# Arrott plot of a magnetic semiconductor film from a two-level model

An Arrott plot turns field sweeps at several temperatures into a Curie temperature. Here the film is a model of a Ga$_{1-x}$Mn$_x$As layer, read out through its anomalous Hall resistance. A moment with two levels gives the plot in closed form. The same steps then give the result for any spin and for the Hall signal.

## 1. Premises and axes

The film contains identical localised moments of spin $S$ and g-factor $g>0$. Each moment has component $g\mu_B s$ along the field, with $s=-S,\dots,S$. The conventions are:

- $M$ is the magnetisation, $M_s$ its value with all moments aligned, and $m=M/M_s$.
- $B=\mu_0H$, where $H$ is the magnetic field inside the film.
- The film is uniformly magnetised along the field axis and has no magnetic anisotropy.
- Each moment feels the average of the others. This is the molecular-field premise.

The Arrott plot has $m^2$ on the vertical axis and $B/m$ on the horizontal axis, with one curve per temperature. "Slope" means the change of $m^2$ divided by the change of $B/m$. Plotting $M^2$ against $H/M$ multiplies each axis by a positive constant, so it preserves straight lines, the origin and the sign of the slope.

## 2. The two-level model

Take $S=1/2$ and write $\mu=g\mu_B/2$. The two levels have energies

$$E_\pm=\mp\left(\mu B+Jm+Km^3\right).$$

The pair coupling $J>0$ produces a molecular field proportional to $m$. The coupling $K\ge 0$ among four moments adds a cubic term. Setting $K=0$ gives the ordinary molecular-field model.

With Boltzmann weights, the average polarisation is

$$m=\tanh\frac{\mu B+Jm+Km^3}{k_BT}.$$

Define $t=k_BT/J$, $b=\mu B/J$ and $\kappa=K/J$. Taking the inverse hyperbolic tangent and dividing by $m$ gives the isotherm in closed form:

$$\frac{b}{m}=t\,\frac{\operatorname{artanh}m}{m}-1-\kappa m^2 .$$

The series $\operatorname{artanh}m=m+m^3/3+m^5/5+\dots$ turns it into

$$\frac{b}{m}=(t-1)+\left(\frac t3-\kappa\right)m^2+\frac t5m^4+\dots$$

The first two terms are a straight line in the Arrott plot.

When several values of $m$ solve the equation, the free energy selects the equilibrium state. Per moment, in units of $J$ and measured from $m=0$, it is

$$\varphi(m)=t\,\sigma(m)-\frac{m^2}{2}-\frac{\kappa m^4}{4}-bm,$$

$$\sigma(m)=\tfrac12\left[(1+m)\ln(1+m)+(1-m)\ln(1-m)\right].$$

Since $d\sigma/dm=\operatorname{artanh}m$, the condition $d\varphi/dm=0$ returns the isotherm. Equilibrium is the lowest minimum of $\varphi$.

## 3. Reading the ordinary plot

Set $\kappa=0$. The isotherm meets the horizontal axis at $b/m=t-1$. This intercept is positive for $t>1$, zero at $t=1$ and negative for $t<1$.

**Above $t=1$.** Every term of the series for $b/m$ is positive, so zero field permits $m=0$ alone. The intercept is the inverse initial susceptibility in reduced units.

**Below $t=1$.** The curve starts at a negative $b/m$, rises with $m$ and crosses the vertical axis at $m_0^2$. Here $m_0$ is the spontaneous polarisation, fixed by $t=m_0/\operatorname{artanh}m_0$. For $b>0$ the term $-bm$ favours positive $m$, so the equilibrium curve is the part with $m>m_0$.

**At $t=1$.** The curve passes through the origin, which identifies the Curie temperature as $T_C=J/k_B$. On this isotherm

$$b=\operatorname{artanh}m-m\simeq\frac{m^3}{3},\qquad m\simeq(3b)^{1/3}.$$

The following table lists $b/m$ from the closed form at three temperatures, with the straight line $m^2/3$ for $t=1$.

| $m$ | $m^2$ | $t=$ 0.95 | $t=1$ | line, $t=1$ | $t=$ 1.05 |
|---|---|---|---|---|---|
| 0.2 | 0.040 | -0.0370 | 0.0137 | 0.0133 | 0.0643 |
| 0.3 | 0.090 | -0.0199 | 0.0317 | 0.0300 | 0.0833 |
| 0.4 | 0.16 | 0.0062 | 0.0591 | 0.0533 | 0.1121 |
| 0.5 | 0.25 | 0.0437 | 0.0986 | 0.0833 | 0.1535 |

The two negative entries at $t=$ 0.95 lie below $m_0$ and are not equilibrium states for positive field. The closed form gives $m_0^2=$ 0.144 at this temperature. Extrapolating the straight line gives $3(1-t)/t=$ 0.158.

The gap between curve and line has a simple bound. The terms after $m^2/3$ in $(\operatorname{artanh}m)/m$ are $m^4/5+m^6/7+\dots$. Replacing each denominator by 5 gives a geometric series, so for $0<m<1$

$$0<\frac{\operatorname{artanh}m}{m}-1-\frac{m^2}{3}<\frac{m^4}{5(1-m^2)}.$$

Relative to the term $m^2/3$, the gap is therefore below $3m^2/[5(1-m^2)]$. At $m=$ 0.2 this bound is 2.5 percent. A straight-line fit should use small $m$.

The cube-root law can be checked in the same way. At $t=1$ and $b=$ 0.001, the closed form gives $m=$ 0.1436. With eight times the field it gives $m=$ 0.2837. The ratio is 1.975, compared with 2 from the cube root.

## 4. The general spin

For spin $S$ without the cubic coupling, let the molecular field contribute $J_Sm$ to the energy scale. Define

$$y=\frac{g\mu_BSB+J_Sm}{k_BT}.$$

The level $s$ then has weight $e^{ys/S}$. With $Z=\sum_s e^{ys/S}$, the polarisation is $m=d\ln Z/dy$, which is the Brillouin function $B_S(y)$.

Its expansion needs two averages over the $2S+1$ equally weighted levels:

$$\langle s^2\rangle=\frac{S(S+1)}3,\qquad \langle s^4\rangle=\frac{S(S+1)(3S^2+3S-1)}{15}.$$

Expanding $\ln Z$ to fourth order and differentiating gives

$$m=\frac{\langle s^2\rangle}{S^2}y+\frac{\langle s^4\rangle-3\langle s^2\rangle^2}{6S^4}y^3+\dots$$

$$m=\frac{S+1}{3S}\,y-\frac{(S+1)(2S^2+2S+1)}{90S^3}\,y^3+\dots$$

To invert a series $m=py-qy^3$, insert $y=m/p+rm^3$. The cubic terms cancel if $r=q/p^4$. Hence

$$y=\alpha_Sm+\beta_Sm^3+\dots,$$

$$\alpha_S=\frac{3S}{S+1},\qquad \beta_S=\frac{9S(2S^2+2S+1)}{10(S+1)^3}.$$

The linear term in zero field fixes $k_BT_C=J_S/\alpha_S$. Subtracting the molecular-field part $\alpha_SmT_C/T$ from $y$ and dividing by $m$ gives the general Arrott equation:

$$\frac{g\mu_BSB}{k_BT\,m}=\frac{3S}{S+1}\left(1-\frac{T_C}{T}\right)+\frac{9S(2S^2+2S+1)}{10(S+1)^3}\,m^2+O(m^4).$$

For comparison with Section 2, divide the two-level series at $\kappa=0$ by $t=T/T_C$. This gives $(1-T_C/T)+m^2/3+\dots$. The general coefficients at $S=1/2$ are $\alpha_{1/2}=1$ and $\beta_{1/2}=1/3$, so both terms agree.

For $S=5/2$ the coefficients are $\alpha_{5/2}=$ 2.14 and $\beta_{5/2}=$ 0.971. The spin changes the scales of intercept and slope, while the intercept still vanishes at $T_C$. On the critical isotherm the leading law is

$$m\simeq\left(\frac{g\mu_BSB}{\beta_Sk_BT_C}\right)^{1/3}.$$

Because $\beta_S>0$ for every spin, the ordinary molecular field gives a positive initial slope. A negative initial slope needs another coupling, such as $K$.

## 5. What a negative slope means

Return to the two-level model with $\kappa\ge0$. At $t=1$ the initial slope of $m^2$ against $b/m$ is $3/(1-3\kappa)$ for $\kappa\neq1/3$. It is negative when $\kappa>1/3$. The free energy connects this sign to the order of the transition in zero field.

**Case $\kappa\le1/3$.** For $t\ge1$ the series for $b/m$ has no negative coefficient, and its $m^4$ term is positive. No state with $m\neq0$ then exists in zero field. For $t<1$ the right-hand side starts negative, is convex in $m^2$ and diverges as $m\to1$. It therefore has one zero $m_0>0$. As $t\to1$ from below, $m_0$ must approach a zero of the $t=1$ curve, and $m=0$ is the one available. The transition is continuous.

**Case $\kappa>1/3$.** At $t=1$ and $b=0$, the free energy starts as $(1/12-\kappa/4)m^4$, which is negative. A state with $m\neq0$ therefore lies below $m=0$. By continuity it still does so slightly above $t=1$, where $m=0$ is already a local minimum. At sufficiently high $t$ the state $m=0$ has the lowest free energy. The polarisation must jump at some $t_1>1$, so the transition is first order.

The jump can be solved in closed form by choosing its height $m_1$. The states $0$ and $m_1$ coexist when

$$t_1\operatorname{artanh}m_1=m_1+\kappa m_1^3,\qquad t_1\sigma(m_1)=\frac{m_1^2}{2}+\frac{\kappa m_1^4}{4}.$$

Multiplying the first equation by $m_1/4$ and subtracting it from the second eliminates $\kappa$:

$$t_1=\frac{m_1^2}{4\sigma(m_1)-m_1\operatorname{artanh}m_1},\qquad \kappa=\frac{t_1\operatorname{artanh}m_1-m_1}{m_1^3}.$$

For a chosen jump $m_1=$ 0.6, these formulas give $t_1=$ 1.0138 and $\kappa=$ 0.4756. Since $t_1>1$, the free energy first rises from $m=0$. Convexity of $b/m$ in $m^2$ allows at most two further stationary points at positive $m$: a barrier and then a minimum. The barrier has positive free energy, so $m_1$, with zero free energy, is the minimum.

The coexistence of the states $0$ and $m_1$ can be seen in the free energy $\varphi(m)$ at $b=0$ and $\kappa=$ 0.4756, plotted at $t_1$ and at a distance $\delta=(t_1-1)/10$ on either side. At $t_1$ the minima at $m=0$ and $m_1=$ 0.6 are equally deep, with the barrier between them. The minimum at nonzero $m$ lies below $\varphi(0)$ at $t_1-\delta$ and above it at $t_1+\delta$, so the equilibrium polarisation jumps.

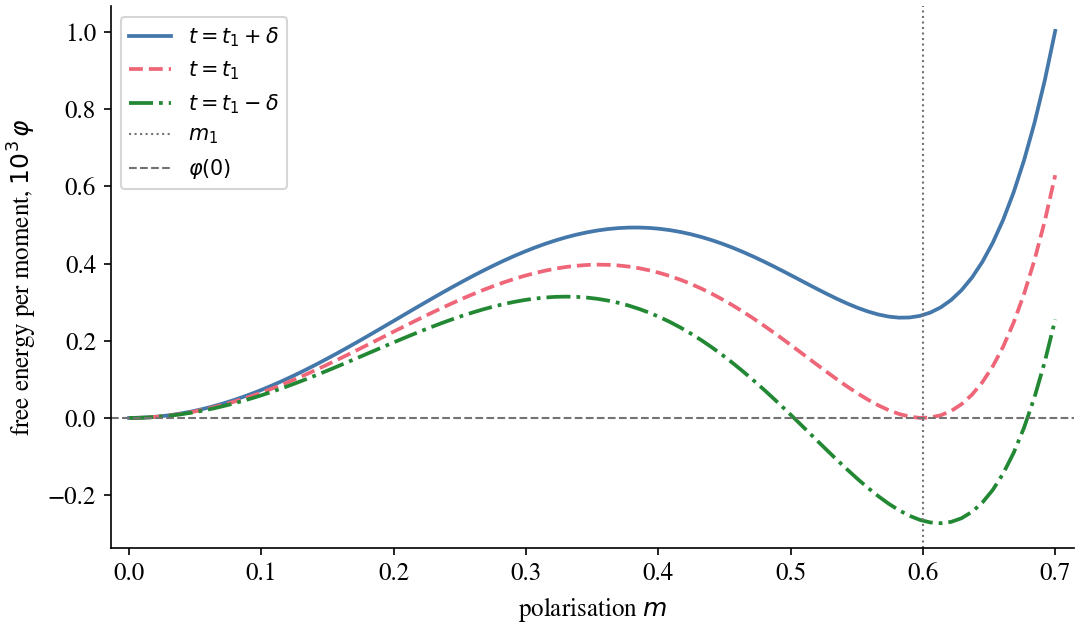

With this $\kappa$, the initial slope at $t=1$ is −7.03. At $t_1$ it is −7.26, also negative. Just above $t_1$, a small field leaves the equilibrium state close to $m=0$. The measured curve therefore starts at the positive intercept $t-1$ and moves left as $m^2$ grows.

One consequence matters for data analysis. The intercept vanishes at $t=1$, whereas the equilibrium jump occurs at $t_1>1$. For a first-order transition, the zero-intercept temperature lies below the transition temperature.

## 6. Using the Hall resistance as the magnetisation

Return to the ordinary molecular field. Let the ordinary Hall contribution be subtracted, and let the remaining anomalous Hall resistance be

$$R_A=Cm,\qquad C>0,$$

with $C$ independent of field on each isotherm. This proportionality is a premise of the model film. Substitution in the general equation gives

$$\frac{B}{R_A}=\frac{3k_B(T-T_C)}{g\mu_B(S+1)C}+\frac{k_BT\,\beta_S}{g\mu_BSC^3}R_A^2+\dots$$

A plot of $R_A^2$ against $B/R_A$ is thus an Arrott plot. Its horizontal intercept $X_0$ has the sign of $T-T_C$, whatever positive value $C$ takes. A change of $C$ from one temperature to the next leaves the sign change at $T_C$.

If instead $C=AR_s^\nu$, where $R_s$ is the sheet resistance, $\nu$ is known and $A$ is constant, then $R_A/R_s^\nu$ is proportional to $m$. Plotting with this quotient in place of $R_A$ also removes a field dependence of $R_s$.

### Worked example

The model film has assumed values $S=$ 2.5, $g=$ 2, $T_C=$ 110 K and $C=$ 20 Ω. The readings below come from solving $m=B_S(y)$ with the full Brillouin function. The analysis then uses the readings without the values of $T_C$ and $C$.

| $T$ (K) | $B$ (T) | $R_A$ (Ω) | $X=B/R_A$ (T/Ω) | $Y=R_A^2$ (Ω²) |
|---|---|---|---|---|
| 109 | 0.1 | 3.7949 | 0.026351 | 14.401 |
| 109 | 0.2 | 4.3643 | 0.045826 | 19.047 |
| 111 | 0.1 | 2.0474 | 0.048843 | 4.1917 |
| 111 | 0.2 | 2.9590 | 0.067590 | 8.7559 |

**Step 1: extrapolate each isotherm.** A line through two points meets $Y=0$ at

$$X_0=\frac{Y_2X_1-Y_1X_2}{Y_2-Y_1}.$$

The intercepts are −0.03401 T/Ω at 109 K and 0.03163 T/Ω at 111 K. Their opposite signs bracket the Curie temperature.

**Step 2: interpolate the intercept to zero.** With the same $C$ at both temperatures, $X_0$ is linear in $T$. Writing $a$ and $b$ for the lower and upper temperature,

$$T_C=\frac{T_aX_{0b}-T_bX_{0a}}{X_{0b}-X_{0a}}.$$

The result is 110.04 K, compared with the assumed 110 K. The remaining difference comes from the terms beyond $m^2$, which the readings contain and the straight lines omit.

## 7. Correcting the applied field

Let the field be applied normal to the film plane. For a uniformly magnetised thin film, the demagnetising factor in this direction is 1, so the applied field $H_a$ and the internal field $H$ obey

$$H=H_a-M,\qquad \frac{H_a}{M}=\frac HM+1.$$

Using $H_a$ in place of $H$ shifts every isotherm to the right by the same amount. With $n$ moments per volume, $M_s=ng\mu_BS$. The limit $m\to0$ of the general equation gives the intercept of the isotherm on the $H/M$ axis:

$$\frac HM=\frac{T-T_C}{\Theta},\qquad \Theta=\frac{\mu_0ng^2\mu_B^2S(S+1)}{3k_B}.$$

The uncorrected intercept is therefore $(T-T_C+\Theta)/\Theta$. It vanishes at $T_C-\Theta$, below the Curie temperature.

For an assumed density of 10²¹ moments per cm³, together with the spin and g-factor above, $\Theta=$ 0.0913 K. Subtracting $M$ from $H_a$ before plotting removes this shift. When $M_s$ is known but $C$ is not, adding $\Theta$ to the zero-intercept temperature gives the same correction.